\section*{Photon limit of actinic height maps}

An absorber region of an EUV mask reflects a fraction $r=0.02$ of the clear-field photons. How does the lower bound on one pixel's height error respond when one condition changes?

\subsection*{The bound}

Height $z$ means a rigid displacement of the whole stack, absorber included, in vacuum. At wavelength $\lambda$ and angle $\theta$ from the normal, it shortens the path by $2z\cos\theta$, which defines the phase $\phi=4\pi z\cos\theta/\lambda$. Each pixel is one resolved coherent mode of known amplitude, with mean detected photon number
\begin{equation}
N=\eta\,rR\,Da^2\,\frac{\lambda}{hc}.
\label{eq:count}
\end{equation}
Here $\eta$ is the detection efficiency including the optics, $R$ the clear-field reflectance, $D$ the incident energy per mask area, $a$ the pixel side and $hc/\lambda$ the photon energy.

A balanced splitter mixes this light with a known, mode-matched reference contributing $M$ detected photons on average. The two outputs give independent, background-free Poisson counts with means
\begin{equation}
\mu_\pm=\frac{N+M}{2}\pm\sqrt{NM}\,\sin\psi ,
\end{equation}
where $\psi$ is $\phi$ minus a known offset and $|\psi|<\pi/2$. The Fisher information is
\begin{equation}
\begin{aligned}
F&=\sum_\pm\frac{(\partial_\psi\mu_\pm)^2}{\mu_\pm}\\
&=\frac{4NM(N+M)\cos^2\psi}{(N+M)^2\cos^2\psi+(N-M)^2\sin^2\psi}
\le\frac{4NM}{N+M},
\end{aligned}
\end{equation}
with equality at $\psi=0$, our operating point. For locally unbiased estimates, the Cram\'er--Rao inequality bounds the standard deviations: $\sigma_\phi\ge1/\sqrt F$ and
\begin{equation}
\sigma_z\ge s=\frac{\lambda}{8\pi\cos\theta}\sqrt{\frac1N+\frac1M}.
\label{eq:bound}
\end{equation}
Our baseline is a strong reference ($M\to\infty$) at normal incidence:
\begin{equation}
\sigma_\phi\ge\frac{1}{2\sqrt N},\qquad s=\frac{\lambda}{8\pi\sqrt N}.
\end{equation}

\subsection*{Predictions by reasoning}

At the operating point, the count difference has slope $2\sqrt{NM}$ per radian and variance $N+M$. A strong reference therefore sets the noise, while the signal follows the object amplitude $\sqrt N$.

\begin{itemize}
\item \textbf{Reflectance.} Moving to the clear field raises the amplitude by $1/\sqrt r$, so $s$ falls to $\sqrt r$ times its baseline. Halving $r$ instead raises $s$ by $\sqrt2$.
\item \textbf{Dose.} Quadrupling $D$ doubles the amplitude and halves $s$.
\item \textbf{Pixel.} Halving $a$ leaves a quarter of the photons and doubles $s$.
\item \textbf{Wavelength.} Halving $\lambda$ at fixed $D$, $R$, $r$ and $\eta$ doubles the phase per height but halves the photon count. The first effect wins: $s$ falls by $\sqrt2$.
\item \textbf{Angle.} Tilting at fixed $N$ reduces the phase per height, so $s$ rises by $1/\cos\theta$.
\item \textbf{Reference.} At $M=N$ the object adds as much variance as the reference, so $s$ rises by $\sqrt2$.
\end{itemize}

\subsection*{Calculation}

Take $\lambda=13.5$~nm, $D=20$~mJ/cm$^2$ and $a=50$~nm, with assumed model values $R=0.6$ and $\eta=0.1$. The absorber pixel delivers $N=40.8$ photons, so $\sigma_\phi\ge0.0783$~rad. Equations \eqref{eq:count} and \eqref{eq:bound} give, for this model:

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Predicted factor & $s$ (pm) & Calculated factor\\
\hline
Baseline & $1$ & 84.1 & 1\\
Clear field & $\sqrt r$ & 11.9 & 0.141\\
$r\to r/2$ & $\sqrt2$ & 119 & 1.41\\
$D\to4D$ & $1/2$ & 42.1 & 0.500\\
$a\to a/2$ & $2$ & 168 & 2\\
$\lambda\to\lambda/2$ & $1/\sqrt2$ & 59.5 & 0.707\\
$\theta=6^\circ$ & $1/\cos\theta$ & 84.6 & 1.006\\
$M=N$ & $\sqrt2$ & 119 & 1.41\\
\hline
\end{tabular}
\end{center}

Because $N\propto rDa^2$, recovering the clear-field bound on the absorber takes 50 times the dose, or a pixel side 7.07 times as long.

The absorber ($N=40.8$) and the clear field ($N=2040$) are compared in the plot, which shows $s$ against the reference photon number $M$ at normal incidence, with $\lambda$, $D$ and $a$ at their baseline values. For $M\ll N$ both curves approach $\lambda/(8\pi\sqrt M)$, so the reference alone sets the bound. Each bends near $M=N$ and levels off at its strong-reference value, 84.1 pm on the absorber and 11.9 pm in the clear field, so the full advantage of the clear field needs a reference much brighter than the clear field itself.

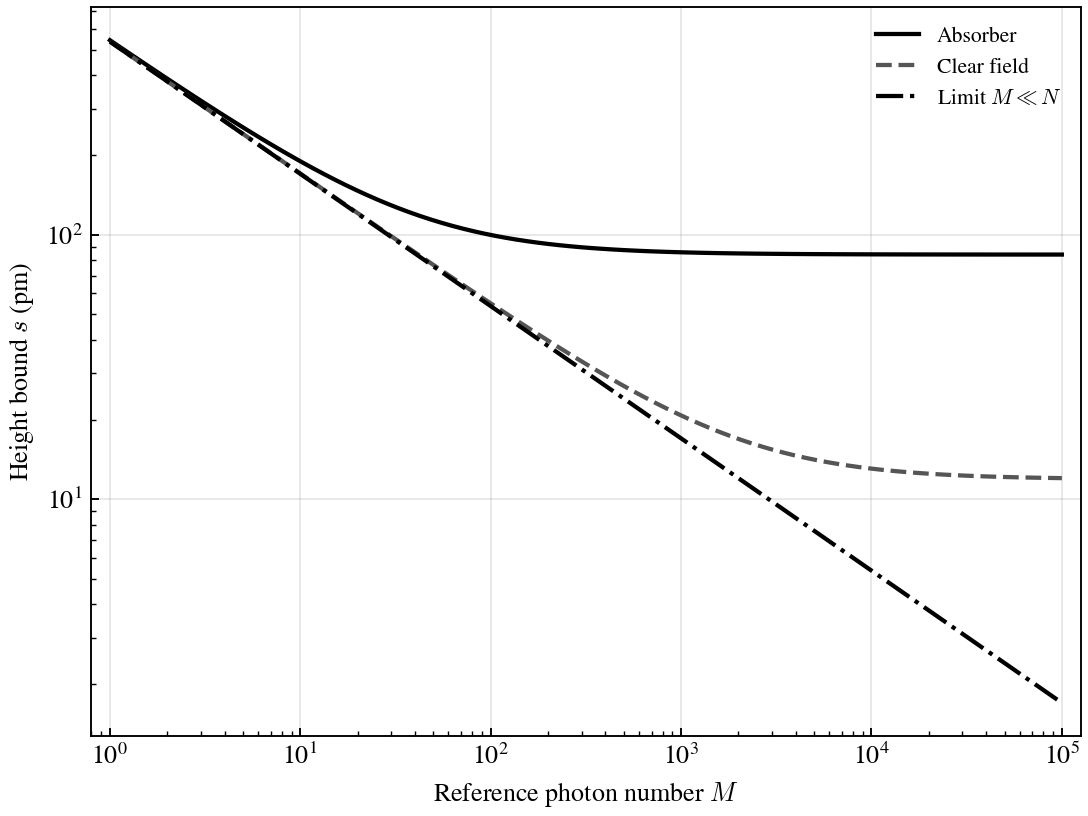

